# Krein's resolvent formula and the oscillator with a central delta

## 1. Premises and conventions

A particle of constant mass $m$ moves on the whole line with

$$H_0=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}+V(x).$$

$V$ is real and continuous, and $V\to+\infty$ as $|x|\to\infty$. Under these conditions Sturm–Liouville theory gives:

- The spectrum is discrete and simple, $E_0<E_1<\dots$, with a complete orthonormal set of real eigenfunctions $\varphi_n$. The ground state has no node.
- For each $E$ the equation $H_0u=Eu$ has, up to a factor, one solution $u_-$ that is square-integrable at $-\infty$ and one solution $u_+$ that is square-integrable at $+\infty$. They are proportional if and only if $E$ is an eigenvalue.

Add a point interaction at $x=a$:

$$H=H_0+g\,\delta(x-a).$$

The strength $g$ is real and nonzero, with dimension energy × length; $g<0$ is attractive. Integrate $H\psi=E\psi$ over a shrinking interval around $a$. For continuous $\psi$ the terms in $V$ and $E$ drop out, leaving

$$\psi(a^+)=\psi(a^-),\qquad \psi'(a^+)-\psi'(a^-)=\frac{2mg}{\hbar^2}\,\psi(a).\tag{1}$$

This is taken as the definition: $H$ acts as $H_0$ for $x\ne a$, on functions that obey (1). Because $g$ is real, the boundary terms at $a$ cancel in $\langle\chi|H\psi\rangle-\langle H\chi|\psi\rangle$. The eigenvalues of $H$ are therefore real.

The resolvents are

$$G_0=(E-H_0)^{-1},\qquad G=(E-H)^{-1},$$

with kernels $G_0(x,x';E)$ and $G(x,x';E)$. With this sign a normalised real eigenfunction $\psi$ at energy $\tilde E$ contributes the pole $\psi(x)\psi(x')/(E-\tilde E)$. The argument $E$ is dropped where it is clear.

## 2. The unperturbed kernel

Let $E$ differ from all $E_n$. The kernel solves $(E-H_0)G_0=\delta(x-x')$ and is square-integrable in $x$. Integration across $x'$ shows that it is continuous and has a kink:

$$\partial_xG_0\big|_{x=x'^+}-\partial_xG_0\big|_{x=x'^-}=\frac{2m}{\hbar^2}.\tag{2}$$

It must be a multiple of $u_-$ to the left of $x'$ and of $u_+$ to the right. Continuity and (2) fix both factors:

$$G_0(x,x')=\frac{2m}{\hbar^2}\,\frac{u_-(x_<)\,u_+(x_>)}{u_-u_+'-u_-'u_+}.$$

Here $x_<$ and $x_>$ are the smaller and the larger of $x,x'$. The denominator is the Wronskian, which is constant and nonzero. So $G_0$ is symmetric, and finite at $x=x'$.

Expansion in the eigenfunctions gives a second form:

$$G_0(x,x')=\sum_{n}\frac{\varphi_n(x)\varphi_n(x')}{E-E_n}.\tag{3}$$

For $E<E_0$ the kernel $-G_0$ is continuous and positive definite, so (3) converges pointwise, the diagonal included (Mercer's theorem). For other $E$ it converges by comparison, since the ratio of corresponding terms tends to 1.

Define the diagonal value at the interaction point:

$$F(E)=G_0(a,a;E)=\sum_n\frac{w_n}{E-E_n},\qquad w_n=\varphi_n(a)^2\ge0.\tag{4}$$

## 3. Krein's formula

Take $E$ non-real and $x'\ne a$. As a function of $x$, the kernel $G(x,x')$ must

1. solve $H_0u=Eu$ away from $a$ and $x'$, and be square-integrable;
2. be continuous at $x'$, with the kink (2);
3. obey (1) at $a$.

There is at most one such function. The difference of two would be an eigenfunction of $H$ with a non-real eigenvalue.

Try

$$G(x,x')=G_0(x,x')+G_0(x,a)\,C(x').$$

Conditions 1 and 2 hold for any $C$, because the added term is smooth at $x'$. At $a$ the first term is smooth, and by (2) the second has the kink $2mC/\hbar^2$. Condition 3 thus reads $C=g\,G(a,x')$, that is,

$$C=g\,\big[G_0(a,x')+F(E)\,C\big].$$

This is one linear equation for one unknown. Its coefficient $1-gF$ does not vanish, since (4) gives

$$\operatorname{Im}F=-\operatorname{Im}E\,\sum_n\frac{w_n}{|E-E_n|^2}\ne0.$$

Solving for $C$ gives **Krein's formula**:

$$\boxed{G(x,x')=G_0(x,x')+\frac{g\,G_0(x,a)\,G_0(a,x')}{1-g\,G_0(a,a)}}\tag{5}$$

It extends to $x'=a$ by continuity, and to real $E$ outside the spectrum by analytic continuation. No expansion in $g$ was made, so it holds for either sign and any size of $g$. The correction is a function of $x$ times a function of $x'$: the two resolvents differ by an operator of rank one.

## 4. Levels and eigenfunctions

### New levels

Let $\psi$ be an eigenfunction of $H$ at an energy $\tilde E$ different from all $E_n$. By (1) and (2), the function $\psi(x)-g\psi(a)G_0(x,a;\tilde E)$ has no kink at $a$. It is then a square-integrable solution of $H_0u=\tilde Eu$ on the whole line, and so it vanishes:

$$\psi(x)=g\,\psi(a)\,G_0(x,a;\tilde E).\tag{6}$$

A nonzero $\psi$ needs $\psi(a)\ne0$. Setting $x=a$ gives the level condition

$$F(\tilde E)=\frac1g.\tag{7}$$

Conversely, if (7) holds, $G_0(x,a;\tilde E)$ obeys (1) and is an eigenfunction. The new levels are the zeros of the denominator in (5).

### Normalisation

For real $E$, orthonormality in (3) and differentiation of (4) give

$$\int G_0(x,a;E)^2\,dx=\sum_n\frac{w_n}{(E-E_n)^2}=-F'(E)>0.\tag{8}$$

The normalised eigenfunction is therefore, up to sign,

$$\psi(x)=\frac{G_0(x,a;\tilde E)}{\sqrt{-F'(\tilde E)}}.$$

Near the root, $1-gF(E)=-gF'(\tilde E)(E-\tilde E)$ to first order. The residue of (5) is then $\psi(x)\psi(x')$, as §1 requires.

Put $x=a$ and use (7). Then differentiate (7) with respect to $g$, which gives $F'\,d\tilde E/dg=-1/g^2$. The two results combine to

$$\psi(a)^2=-\frac{1}{g^2F'(\tilde E)}=\frac{d\tilde E}{dg}.\tag{9}$$

Each new level rises strictly with $g$. Projecting (6) on $\varphi_n$ gives its components:

$$\langle\varphi_n|\psi\rangle=\frac{g\,\psi(a)\,\varphi_n(a)}{\tilde E-E_n}.\tag{10}$$

### Old levels

At $E=E_n$ both $u_\pm$ are multiples of $\varphi_n$. An eigenfunction of $H$ at this energy must equal $A\varphi_n$ for $x<a$ and $B\varphi_n$ for $x>a$.

- **Case $\varphi_n(a)\ne0$.** Continuity gives $A=B$. There is then no kink, and (1) forces $gA\varphi_n(a)=0$, so $A=0$. The energy $E_n$ is not a level of $H$.
- **Case $\varphi_n(a)=0$.** Now (1) demands a continuous derivative. Since $\varphi_n'(a)\ne0$ for a nonzero solution, $A=B$. The level survives with the same eigenfunction and stays simple.

In the second case the $n$th term is absent from (4), and $F$ is regular at $E_n$. No root of (7) can fall there. If one did, $G_0(x,a;E_n)$ would be an eigenfunction that is nonzero at $a$, whereas every eigenfunction at that energy vanishes at $a$.

## 5. Interlacing

Call $\varepsilon_0<\varepsilon_1<\dots$ those old levels for which $w_n\ne0$. They are the poles of $F$. The ground state has no node, so $\varepsilon_0=E_0$.

Three properties of $F$ on the real axis settle the spectrum:

- By (8), $F$ decreases strictly between poles.
- The residues are positive, so $F\to-\infty$ just below each pole and $F\to+\infty$ just above it.
- As $E\to-\infty$, $F\to0$ from below, by dominated convergence in (4).

On each interval $(\varepsilon_k,\varepsilon_{k+1})$, $F$ therefore takes every real value once, and (7) has one root. On $(-\infty,\varepsilon_0)$ it takes every negative value once. That interval holds one root for $g<0$ and none for $g>0$. Numbering the roots upward,

$$\begin{aligned}g<0:&\quad \tilde E_0<\varepsilon_0<\tilde E_1<\varepsilon_1<\dots\\ g>0:&\quad \varepsilon_0<\tilde E_0<\varepsilon_1<\tilde E_1<\dots\end{aligned}\tag{11}$$

The new levels interlace those old levels whose eigenfunctions do not vanish at $a$. Together with the surviving levels of §4 they make up the whole spectrum. However strong the attraction, just one level lies below $E_0$.

## 6. The oscillator with a central delta

### Units

Take $V=\tfrac12m\omega^2x^2$ and $a=0$. Define

$$\ell=\sqrt{\frac{\hbar}{m\omega}},\qquad \xi=\frac x\ell,\qquad E=\hbar\omega\left(\nu+\tfrac12\right),\qquad \lambda=\frac{g}{\hbar\omega\,\ell}.$$

Thus $\lambda$ is the strength in oscillator units, $\hbar=m=\omega=1$. The unperturbed levels have $\nu=n$, and

$$\varphi_n=\frac{\mathrm H_n(\xi)\,e^{-\xi^2/2}}{\sqrt{2^n\,n!\,\sqrt\pi\,\ell}},$$

with the Hermite polynomials $\mathrm H_n$.

Odd states vanish at the origin. By §4 they keep their energies and eigenfunctions for every $\lambda$.

For even states, $\mathrm H_{2k}(0)=(-1)^k(2k)!/k!$ gives

$$b_k\equiv\ell\,\varphi_{2k}(0)^2=\frac{1}{\sqrt\pi\,4^k}\binom{2k}{k}.$$

Equation (4) becomes

$$F(E)=\frac{f(\nu)}{\hbar\omega\,\ell},\qquad f(\nu)=\sum_{k=0}^\infty\frac{b_k}{\nu-2k},\tag{12}$$

and (7) becomes $\lambda f(\nu)=1$.

### Summing the series

By Stirling's formula $b_k\sim1/(\pi\sqrt k)$. The terms of (12) fall as $k^{-3/2}$, so $f$ is meromorphic, with simple poles at $\nu=2k$.

First take $\nu<0$. Each denominator can then be written as an integral:

$$\frac1{\nu-2k}=-\frac12\int_0^1t^{\,k-\nu/2-1}\,dt.$$

The binomial series gives, for $0\le t<1$,

$$\sum_{k=0}^\infty b_k\,t^k=\frac{1}{\sqrt{\pi(1-t)}}.$$

All integrands are positive, so sum and integral may be exchanged (monotone convergence):

$$f(\nu)=-\frac1{2\sqrt\pi}\int_0^1t^{-\nu/2-1}(1-t)^{-1/2}\,dt.$$

This is Euler's beta integral, with the value $\Gamma(-\nu/2)\,\Gamma(\tfrac12)/\Gamma\big((1-\nu)/2\big)$. Since $\Gamma(\tfrac12)=\sqrt\pi$,

$$f(\nu)=-\frac{\Gamma(-\nu/2)}{2\,\Gamma\big((1-\nu)/2\big)}.\tag{13}$$

Both sides are meromorphic and agree for $\nu<0$. By the identity theorem they agree for all $\nu$.

### The even levels

Insert (13) in $\lambda f=1$. The even levels $\tilde E_k=\hbar\omega(\nu_k+\tfrac12)$ are the roots of

$$\boxed{\lambda=-\,\frac{2\,\Gamma\big((1-\nu)/2\big)}{\Gamma(-\nu/2)}}\tag{14}$$

The zeros of $f$ are the poles of the denominator in (13), $\nu=1,3,5,\dots$, which are the odd levels. As $f$ decreases between its poles, it is positive on $(2k,2k+1)$ and negative on $(2k+1,2k+2)$. This sharpens (11):

$$\begin{aligned}\lambda>0:&\quad 2k<\nu_k<2k+1\quad(k\ge0),\\ \lambda<0:&\quad \nu_0<0,\qquad 2k-1<\nu_k<2k\quad(k\ge1).\end{aligned}\tag{15}$$

Even and odd levels alternate at every finite $\lambda$, and each root has its own bracket.

The lowest level reaches the bottom of the parabola, $E=0$, at $\nu=-\tfrac12$. By (14) this happens at

$$\lambda_c=-\frac{2\,\Gamma(3/4)}{\Gamma(1/4)},$$

which equals −0.676. By (9) the level lies below the bottom for $\lambda<\lambda_c$.

### Density at the delta

Let $\Psi=\Gamma'/\Gamma$ be the digamma function. The logarithmic derivative of (13) is

$$\frac{f'}{f}=\frac12\left[\Psi\!\left(\frac{1-\nu}2\right)-\Psi\!\left(-\frac\nu2\right)\right].$$

At a root $f=1/\lambda$, and (9) reads $\ell\,\psi(0)^2=-1/(\lambda^2f')$. Hence

$$\ell\,\psi(0)^2=\frac{2}{\lambda\left[\Psi(-\nu/2)-\Psi\big((1-\nu)/2\big)\right]}.\tag{16}$$

By (10), the weight of the old ground state in the new one is

$$P=\langle\varphi_0|\psi\rangle^2=\frac{\lambda^2\,\ell\,\psi(0)^2}{\sqrt\pi\,\nu_0^2}.\tag{17}$$

### Eigenfunctions, and a second route to (14)

For $\xi>0$ the Schrödinger equation is $d^2\psi/d\xi^2=(\xi^2-2\nu-1)\psi$. Put $\psi=e^{-\xi^2/2}y(s)$ with $s=\xi^2$:

$$s\,y''+\left(\tfrac12-s\right)y'+\frac\nu2\,y=0.$$

This is Kummer's equation. With $M$ the confluent hypergeometric function, it has the solutions $M(-\tfrac\nu2,\tfrac12,s)$ and $\sqrt s\,M(\tfrac{1-\nu}2,\tfrac32,s)$. At $\xi=0^+$ the first gives $\psi$ the value 1 and slope 0, the second the value 0 and slope 1.

For an even function, (1) says that $d\psi/d\xi=\lambda\psi(0)$ at $\xi=0^+$. Therefore

$$\psi=\psi(0)\,e^{-\xi^2/2}\left[M\!\left(-\tfrac\nu2,\tfrac12,\xi^2\right)+\lambda|\xi|\,M\!\left(\tfrac{1-\nu}2,\tfrac32,\xi^2\right)\right].\tag{18}$$

For $s\to+\infty$, and $p$ not zero or a negative integer, $M(p,q,s)\sim\Gamma(q)\,e^s s^{p-q}/\Gamma(p)$. Both terms of (18) then grow as $e^{\xi^2/2}|\xi|^{-\nu-1}$. Square-integrability requires the total coefficient to vanish:

$$\frac{\Gamma(1/2)}{\Gamma(-\nu/2)}+\lambda\,\frac{\Gamma(3/2)}{\Gamma\big((1-\nu)/2\big)}=0.$$

With $\Gamma(3/2)=\tfrac12\Gamma(1/2)$ this is (14) again. Equations (16) and (18) give the normalised even eigenfunctions.

## 7. Limits of the level condition

### Weak coupling

As $\lambda\to0$, $f=1/\lambda$ diverges and each root approaches a pole. There $f=b_k/(\nu-2k)+O(1)$, so

$$\nu_k=2k+\lambda\,b_k+O(\lambda^2).$$

For the ground state one more order follows from $\Gamma(1-\nu/2)=-(\nu/2)\,\Gamma(-\nu/2)$ and $\Psi(1)-\Psi(\tfrac12)=2\ln2$:

$$f=\frac{\Gamma(1-\nu/2)}{\nu\,\Gamma\big((1-\nu)/2\big)}=\frac{1-\nu\ln2+O(\nu^2)}{\sqrt\pi\,\nu}.$$

Thus $\lambda=\sqrt\pi\,\nu\,[1+\nu\ln2+O(\nu^2)]$, and inversion gives

$$\nu_0=\frac{\lambda}{\sqrt\pi}-\frac{\ln2}{\pi}\,\lambda^2+O(\lambda^3).$$

### Strong coupling: levels that stay finite

As $|\lambda|\to\infty$, $f\to0$, and a root that stays finite approaches an odd integer. Equation (13) and $\Gamma(z+1)=z\Gamma(z)$ give

$$f(\nu)\,f(\nu-1)=-\frac1{2\nu}.$$

Put $\nu=2j+1+\eta$. Then $f(\nu-1)=b_j/\eta+O(1)$, so $f(\nu)=-\eta/[2(2j+1)b_j]+O(\eta^2)$. Setting this equal to $1/\lambda$,

$$\nu=2j+1-\frac{2(2j+1)\,b_j}{\lambda}+O(\lambda^{-2}).$$

For $\lambda\to+\infty$ the even level $k=j$ approaches the odd level $2j+1$ from below. For $\lambda\to-\infty$ the even level $k=j+1$ approaches it from above. In both limits $\ell\,\psi(0)^2=d\nu/d\lambda\to0$. These states acquire a node at the origin and pair with the odd ones.

### Strong attraction: the split-off level

For $\lambda\to-\infty$ the root $\nu_0$ goes to $-\infty$, where $f\to0^-$. Put $z=-\tilde E_0/(2\hbar\omega)$. Then (14) reads

$$|\lambda|=\frac{2\,\Gamma(z+3/4)}{\Gamma(z+1/4)}.$$

Stirling's series, with the Bernoulli polynomials $B_n$, is

$$\ln\Gamma(z+\alpha)=\left(z+\alpha-\tfrac12\right)\ln z-z+\tfrac12\ln2\pi+\frac{B_2(\alpha)}{2z}-\frac{B_3(\alpha)}{6z^2}+\frac{B_4(\alpha)}{12z^3}+O(z^{-4}).$$

$B_2$ and $B_4$ each take the same value at $\tfrac14$ and $\tfrac34$, while $B_3(\tfrac14)=-B_3(\tfrac34)=\tfrac3{64}$. Hence

$$|\lambda|=2\sqrt z\left[1+\frac1{64z^2}+O(z^{-4})\right],\qquad \lambda^2=4z+\frac1{8z}+O(z^{-3}).$$

Inversion gives $z=\lambda^2/4-1/(8\lambda^2)+O(\lambda^{-6})$, so

$$\frac{\tilde E_0}{\hbar\omega}=-\frac{\lambda^2}{2}+\frac1{4\lambda^2}+O(\lambda^{-6}).\tag{19}$$

The first term is the energy $-mg^2/(2\hbar^2)$, which does not contain $\omega$. The second is the leading upward shift caused by the parabola.

The energies $\tilde E_k/\hbar\omega=\nu_k+\tfrac12$ of the three lowest even levels, found from (14), are plotted against $\lambda$, with the unmoved odd levels as horizontal lines. Each even level rises with $\lambda$ toward the odd level above it; under growing attraction the excited ones sink toward the odd level beneath, and only the lowest falls without bound. The vertical line marks $\lambda$ = −1.438, the value for the monolayer of §8.

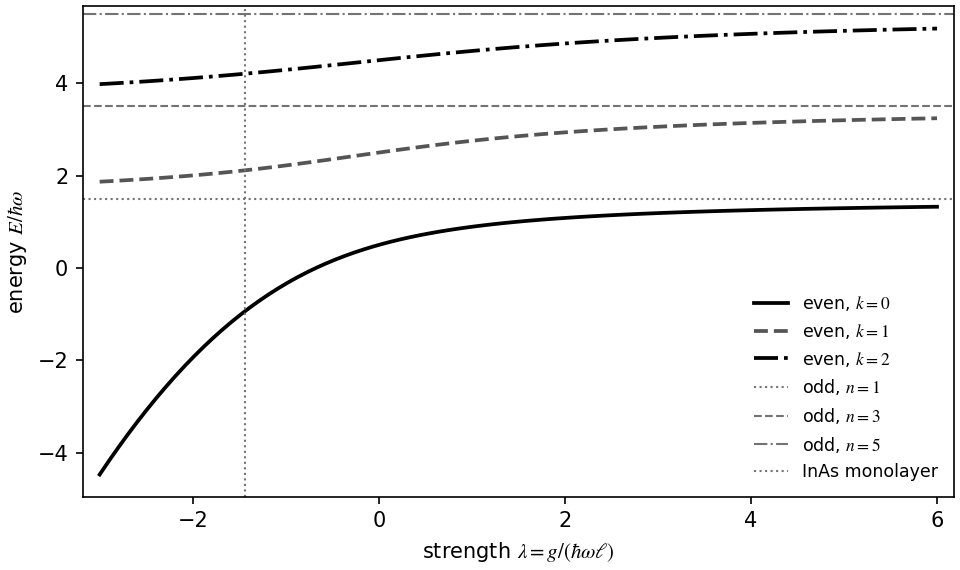

## 8. Illustration: a parabolic well with an attractive InAs monolayer

**Model.** One electron occupies a single parabolic band, with the same effective mass everywhere. The growth direction is $x$. Motion in the plane separates and adds $\hbar^2k_\parallel^2/2m$, so the levels found above are the subband edges. Energies are measured from the bottom of the parabola.

The monolayer lies at the centre of the well. It is represented by a delta with the same integrated potential as a layer of depth $U$ and thickness $d$, so $g=-Ud$.

All four parameters are assumed, and the results are those of the model:

- effective mass of the host, $m$ = 0.07 $m_e$;
- level spacing of the bare well, $\hbar\omega$ = 10 meV;
- depth of the layer, $U$ = 0.5 eV;
- thickness of the layer, $d$ = 0.3 nm.

**Scales.** These give $g$ = −0.150 eV nm and $\ell$ = 10.4 nm, so $\lambda$ = −1.438. Since $\lambda<\lambda_c$, the lowest level lies below the bottom of the parabola.

**Levels.** Solve (14) in the brackets (15), and take the density at the sheet from (16).

| Old level $n$ | Parity | Old energy (meV) | New $\nu$ | New energy (meV) | Shift (meV) | $\ell\,\psi(0)^2$ |
|---|---|---|---|---|---|---|
| 0 | even | 5.00 | -1.435 | -9.35 | -14.35 | 1.539 |
| 1 | odd | 15.00 | 1 | 15.00 | 0 | 0 |
| 2 | even | 25.00 | 1.615 | 21.15 | -3.85 | 0.222 |
| 3 | odd | 35.00 | 3 | 35.00 | 0 | 0 |
| 4 | even | 45.00 | 3.708 | 42.08 | -2.92 | 0.181 |

**Ground state.** The first term of (19) gives -10.33 meV and both terms give -9.13 meV, against -9.35 meV from (14). The density at the sheet is 2.73 times its unperturbed value $1/(\sqrt\pi\,\ell)$. By (17), the old ground state has the weight $P$ = 0.871 in the new one.

**Spacings.** Each excited even level drops by less than $\hbar\omega$ and stays above the odd level beneath it, as (15) requires. The ground level has no such bound and drops by more than $\hbar\omega$. The first odd level is unmoved, so the sheet widens the gap between the two lowest subbands from 10 meV to $\hbar\omega(1-\nu_0)$ = 24.4 meV.